**The statement under comment.** A design field $\rho(x)$ with $0\le\rho\le1$ on the real line is filtered with a triangular kernel of half-width $R$. The filtered field is cut at the threshold $1/2$ to give the nominal pattern and at $q$ to give the eroded pattern, with $1/2<q\le 3/4$. Then every nominal line that survives erosion has a width of at least

$$b=2R\sqrt{q-\tfrac12},$$

and an isolated solid design line that just survives erosion attains this width. The comments below are attached to the phrases and steps of this statement.

---

### 1. "Triangular kernel of half-width $R$"

The kernel is

$$w(x)=\frac1R\max\!\left(0,\,1-\frac{|x|}{R}\right).$$

The half-width $R$ is the distance from the centre of the kernel to the point where it reaches zero. The kernel has unit area, because $2\int_0^R (1-s/R)\,ds/R=1$. The filtered field is

$$\tilde\rho(x)=\int w(x-s)\,\rho(s)\,ds .$$

Since $w\ge0$ has unit area and $0\le\rho\le1$, it follows that $0\le\tilde\rho\le1$.

One area is needed repeatedly. For $0\le u\le R$, the part of the kernel beyond $u$ is a triangle, with area

$$\int_u^R w(s)\,ds=\frac12\left(1-\frac uR\right)^2. \tag{1}$$

By symmetry the part to the left of $-u$ has the same area.

### 2. "Cut at a threshold" and "survives"

The pattern at threshold $\eta$ is the set of points where $\tilde\rho\ge\eta$. A *line* is a connected piece of the nominal set $\tilde\rho\ge1/2$, and its width is the length of that piece. A line *survives* erosion if it contains a point with $\tilde\rho\ge q$. It *just* survives if its largest value of $\tilde\rho$ equals $q$.

Three widths must therefore be kept apart: that of the design line in $\rho$, that of the nominal line, and that of the eroded line. The quantity $b$ is a nominal width. For the critical solid line, the eroded pattern has shrunk to a single point.

### 3. The peak of a solid design line

Let $\rho=1$ for $|x|\le a$ and $\rho=0$ elsewhere, with $0<a<R$. "Isolated" means that no other material lies in the design. Then

$$\tilde\rho(x)=\int_{x-a}^{x+a}w(s)\,ds . \tag{2}$$

At the centre, (1) removes two equal triangles from the unit area:

$$p\equiv\tilde\rho(0)=1-\left(1-\frac aR\right)^2. \tag{3}$$

To see that this is the maximum, differentiate (2):

$$\tilde\rho'(x)=w(x+a)-w(x-a).$$

For $0<x<a+R$ we have $|x-a|<x+a$ and $|x-a|<R$. The kernel decreases strictly with distance until it reaches zero, so $w(x+a)<w(x-a)$ and $\tilde\rho'<0$. Beyond $x=a+R$ the filtered field is zero. By symmetry, $\tilde\rho$ has one peak, at the centre, and each level between $0$ and $p$ is crossed once on each side.

The critical design line has $p=q$. Equation (3) gives $1-a/R=\pm\sqrt{1-q}$, and $a<R$ selects the positive sign:

$$a_c=R\left(1-\sqrt{1-q}\right). \tag{4}$$

Because $p$ increases strictly with $a$ for $a<R$, a narrower solid design line has a peak below $q$ and vanishes under erosion.

### 4. The shape of the top

Take $|x|\le a$ and $|x|\le R-a$. The first condition places the centre of the kernel inside the integration interval of (2). The second keeps both ends of that interval within $[-R,R]$. The missing area then consists of two triangles, given by (1) with $u=a+x$ and $u=a-x$:

$$\tilde\rho(x)=1-\frac12\left(1-\frac{a+x}{R}\right)^2-\frac12\left(1-\frac{a-x}{R}\right)^2 .$$

Put $\sigma=1-a/R$. The two squares are $(\sigma-x/R)^2$ and $(\sigma+x/R)^2$. Their cross terms cancel in the sum, and half the sum is $\sigma^2+x^2/R^2$. With (3),

$$\tilde\rho(x)=p-\frac{x^2}{R^2}. \tag{5}$$

The top is a parabola whose curvature does not depend on the width of the design line. The width enters through the height $p$ and through the interval on which (5) holds.

### 5. Where the nominal edges fall, and where $3/4$ comes from

Suppose $1/2<p\le3/4$. Setting (5) equal to $1/2$ gives the candidate edge

$$x_e=R\sqrt{p-\tfrac12}. \tag{6}$$

This is the true edge if it lies in the interval where (5) was derived. Both conditions have to be checked. From (3), $p=1-\sigma^2$, so $x_e^2/R^2=1/2-\sigma^2$.

*First condition, $x_e\le a$.* Since $a/R=1-\sigma$,

$$\frac{a^2-x_e^2}{R^2}=(1-\sigma)^2-\frac12+\sigma^2=2\left(\sigma-\frac12\right)^2\ge0 .$$

*Second condition, $x_e\le R-a$.* Since $(R-a)/R=\sigma$,

$$\frac{(R-a)^2-x_e^2}{R^2}=2\sigma^2-\frac12=2\left(\frac34-p\right)\ge0 .$$

The first condition holds for every such $p$, while the second is equivalent to $p\le3/4$. By the monotonic fall shown in comment 3, $\tilde\rho<1/2$ outside $[-x_e,x_e]$, so the nominal pattern is this one interval.

For the critical line, $p=q$ and the nominal width is

$$2x_e=2R\sqrt{q-\tfrac12}=b. \tag{7}$$

The first condition also compares the two widths: $b\le2a_c$, with equality when $\sigma=1/2$, which means $q=3/4$. At that end of the range, design width and nominal width are both equal to $R$. For smaller $q$ the nominal line is narrower than the design line that produced it.

### 6. "Every nominal line": the word *minimum* needs its own proof

Equation (7) concerns one family of designs. A design may also contain intermediate values of $\rho$, several bars, or neighbours closer than $R$. A lower bound must cover them all.

**Slope of the filtered field.** The kernel has slope $+1/R^2$ on $(-R,0)$ and $-1/R^2$ on $(0,R)$. Its difference quotients are bounded by $1/R^2$, and for small steps they vanish outside a bounded interval. Differentiation under the integral is therefore justified by dominated convergence:

$$\tilde\rho'(x)=\frac1{R^2}\left[\int_x^{x+R}\rho\,ds-\int_{x-R}^{x}\rho\,ds\right]. \tag{8}$$

This slope is continuous in $x$, because $\rho$ is bounded.

**A point of zero slope.** Consider a surviving nominal line. If its length is infinite, the bound holds. Otherwise it is an interval $[l,r]$, and continuity gives $\tilde\rho=1/2$ at both ends; a larger value would let the line extend further. The continuous function $\tilde\rho$ has a maximum $M$ on $[l,r]$. Survival gives $M\ge q>1/2$, so the maximum lies at an interior point $x_0$, where $\tilde\rho'(x_0)=0$.

**How fast the field can fall.** For $t>0$, subtract (8) at $x_0$ from (8) at $x_0+t$. The shifted limits leave three short integrals:

$$\tilde\rho'(x_0+t)=\frac1{R^2}\left[\int_{x_0+R}^{x_0+R+t}\!\!\rho\,ds-2\int_{x_0}^{x_0+t}\!\!\rho\,ds+\int_{x_0-R}^{x_0-R+t}\!\!\rho\,ds\right]\ge-\frac{2t}{R^2}. \tag{9}$$

The inequality uses $\rho\ge0$ in the outer integrals and $\rho\le1$ in the middle one. Integration from $0$ to $t$, and reflection for negative $t$, give

$$\tilde\rho(x_0+t)\ge M-\frac{t^2}{R^2}\ge q-\frac{t^2}{R^2}. \tag{10}$$

The right side is at least $1/2$ for $|t|\le R\sqrt{q-1/2}$. This whole interval is connected and contains $x_0$, so it belongs to the same nominal line. The width of that line is therefore at least $b$. Equation (7) supplies a design that reaches the bound, which makes $b$ the minimum. $\blacksquare$

### 7. What changes above $3/4$

The proof of (10) did not use $q\le3/4$. The lower bound $b$ therefore also holds for $3/4<q\le1$, but no design attains it there.

To see this, put $\tau=R\sqrt{q-1/2}$ and suppose that a surviving line has width exactly $2\tau$. Its ends are then $x_0\pm\tau$, with $\tilde\rho=1/2$ there. Equation (10) at $t=\tau$ forces $M=q$ and equality. The inequality (9), integrated from $0$ to $\tau$, must also be an equality. Both sides of (9) are continuous in $t$, so (9) is an equality for each $t$ in this range. Hence, apart from sets of zero length,

- $\rho=1$ on $(x_0,x_0+\tau)$ and, by reflection, on $(x_0-\tau,x_0)$;
- $\rho=0$ on $(x_0-R,x_0-R+\tau)$.

For $q>3/4$ we have $\tau>R/2$, so $x_0-R+\tau>x_0-\tau$. The two requirements then contradict each other on an interval of positive length. The value $3/4$ is thus the largest eroded threshold at which the bound can be attained.

### 8. $b$ is not twice the edge shift of a wide line

Take a solid design line with $a\ge R$ and a point at depth $u$ inside its right edge, $0\le u\le R$. In (2) the integration interval is $[-u,2a-u]$, whose right end lies at or beyond $R$. One triangle is missing:

$$\tilde\rho=1-\frac12\left(1-\frac uR\right)^2 .$$

At $u=0$ this equals $1/2$, so the nominal edge coincides with the design edge. Setting it equal to $q$ gives the displacement of the edge under erosion:

$$\delta=R\left[1-\sqrt{2(1-q)}\right]. \tag{11}$$

The critical line loses $b/2=R\sqrt{q-1/2}$ on each side, which is more. With $z=q-1/2\in(0,1/4]$,

$$\frac{\delta}{R}=1-\sqrt{1-2z}=\frac{2z}{1+\sqrt{1-2z}}<2z\le\sqrt z=\frac{b}{2R}.$$

The last inequality uses $\sqrt z\le1/2$. The two edges of the critical line lie close enough for the missing triangles of both to lower the same filtered field. Estimating the minimum width as $2\delta$ therefore gives too small a value.

The eroded threshold $q$ runs from 1/2 to 3/4 in the plot, which shows $b$, $2\delta$ and the critical design width $2a_c$ for the hard cut, all in units of $R$. Above $q=1/2$ the curve of $b$ lies over that of $2\delta$, and it rises to meet $2a_c$ at $q=3/4$. There $b$ equals $R$, while $2\delta$ reaches only 0.586 $R$.

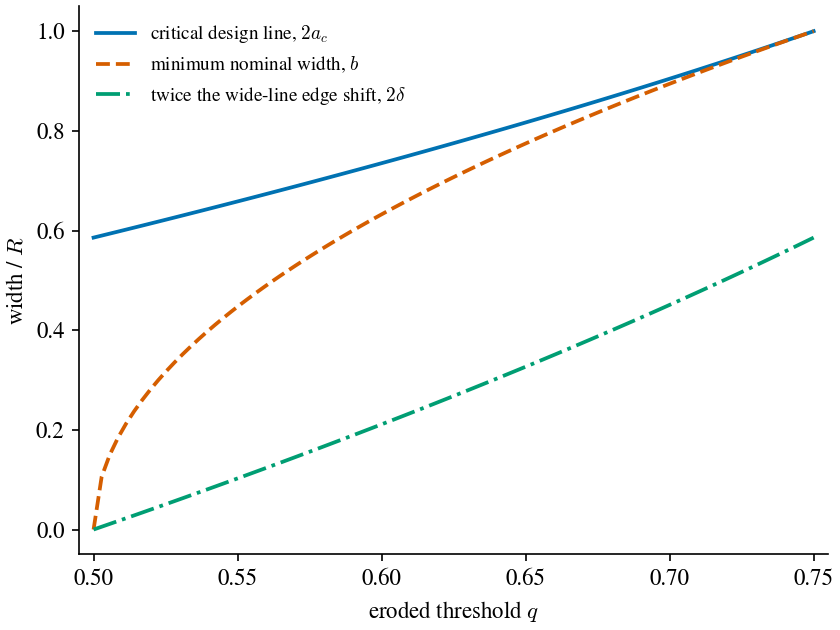

### 9. The same length for gaps

Replace $\rho$ by $1-\rho$. Since the kernel has unit area, the filtered field becomes $1-\tilde\rho$. Let the dilated pattern have threshold $1-q$, and define a nominal gap as a connected piece of the set $\tilde\rho\le1/2$. A gap survives dilation if it contains a point with $\tilde\rho\le1-q$, that is, with $1-\tilde\rho\ge q$. This is the line problem for the complementary field. Every surviving gap has nominal width at least $b$, and the complement of the critical line attains it.

### 10. If the projection is smooth

Let the hard cut be replaced by

$$P_\eta(\tilde\rho)=\frac{\tanh(\beta\eta)+\tanh[\beta(\tilde\rho-\eta)]}{\tanh(\beta\eta)+\tanh[\beta(1-\eta)]},\qquad \beta>0,$$

and let a point count as solid when $P_\eta\ge1/2$. The function $P_\eta$ increases with $\tilde\rho$, so this is again a cut of $\tilde\rho$, but possibly at a different level.

For $\eta=1/2$, the value at $\tilde\rho=1/2$ is $\tanh(\beta/2)/[2\tanh(\beta/2)]=1/2$. The nominal cut stays in place. For $\eta=q$, solving $P_q=1/2$ gives the effective level

$$q_\beta=q-\frac1\beta\,\operatorname{artanh}\frac{\tanh(\beta q)-\tanh[\beta(1-q)]}{2}. \tag{12}$$

Since $q>1-q$, the subtracted term is positive and $q_\beta<q$. It remains to show that $q_\beta>1/2$. Let $d=\beta(q-1/2)$. This inequality is equivalent to

$$\tanh(\beta q)-\tanh[\beta(1-q)]<2\tanh d .$$

The left side equals $2\sinh d\cosh d/\{\cosh(\beta q)\cosh[\beta(1-q)]\}$. The inequality thus reduces to $\cosh^2 d<\cosh(\beta q)\cosh[\beta(1-q)]$, which is true because

$$\cosh(\beta q)\cosh[\beta(1-q)]-\cosh^2d=\frac{\cosh\beta-1}{2}>0 .$$

Hence $1/2<q_\beta<q$, and all steps above apply with $q_\beta$ in place of $q$. The minimum width becomes $2R\sqrt{q_\beta-1/2}<b$. As $\beta\to\infty$, the artanh in (12) stays bounded, because its argument tends to zero. Therefore $q_\beta\to q$ and the hard-cut result returns.

### 11. "In one dimension" when the layout is a plane

Let a planar design be filtered with the product kernel $w(x)\,w(y)$. Around a section $y=y_0$, let the design be independent of $y$ for $|y-y_0|\le R$. The integral over $y$ is then $1$, and the filtered field on the section is the one-dimensional $\tilde\rho(x)$. The minimum width applies to that section.

A conical kernel $3(1-r/R)/(\pi R^2)$ for $r\le R$ does not reduce in this way. Its integral along the line $x=0$ is $3/(\pi R)$, whereas the triangular kernel has $w(0)=1/R$. The derivation above therefore does not carry over to it unchanged.

### 12. Numerical illustration: a bar in a thin-film lithium niobate crossing

Let $\rho=1$ mean that the lithium niobate film is kept and $\rho=0$ that it is removed. Consider a straight, isolated bar in the layout of a waveguide crossing, on a section that meets the premises of comment 11. The filter half-width is $R=$ 400 nm and the eroded threshold is $q=$ 0.75, the upper end of the range in which the bound is attained.

From (7), the minimum nominal width is

$$b=2R\sqrt{q-\tfrac12}= 400.0\ \text{nm}.$$

The design bar that produces it has, from (4), the width $2a_c=$ 400.0 nm, in agreement with the equality found in comment 5. Under erosion it loses 200.0 nm on each side and shrinks to a point. A wide bar loses 117.2 nm on each side, from (11).

As a check from below, take a solid design bar with an assumed width of 380 nm. By (3) its filtered peak is 0.7244, which is above $1/2$ and below $q$. The bar appears in the nominal pattern with a width of 378.9 nm, from (6), but is absent from the eroded pattern.

With the smooth projection of comment 10 and an assumed steepness $\beta=$ 8, the effective eroded threshold is $q_\beta=$ 0.7478, and the minimum nominal width becomes 398.2 nm. The hard-cut minimum for this filter and threshold pair is **400.0 nm**.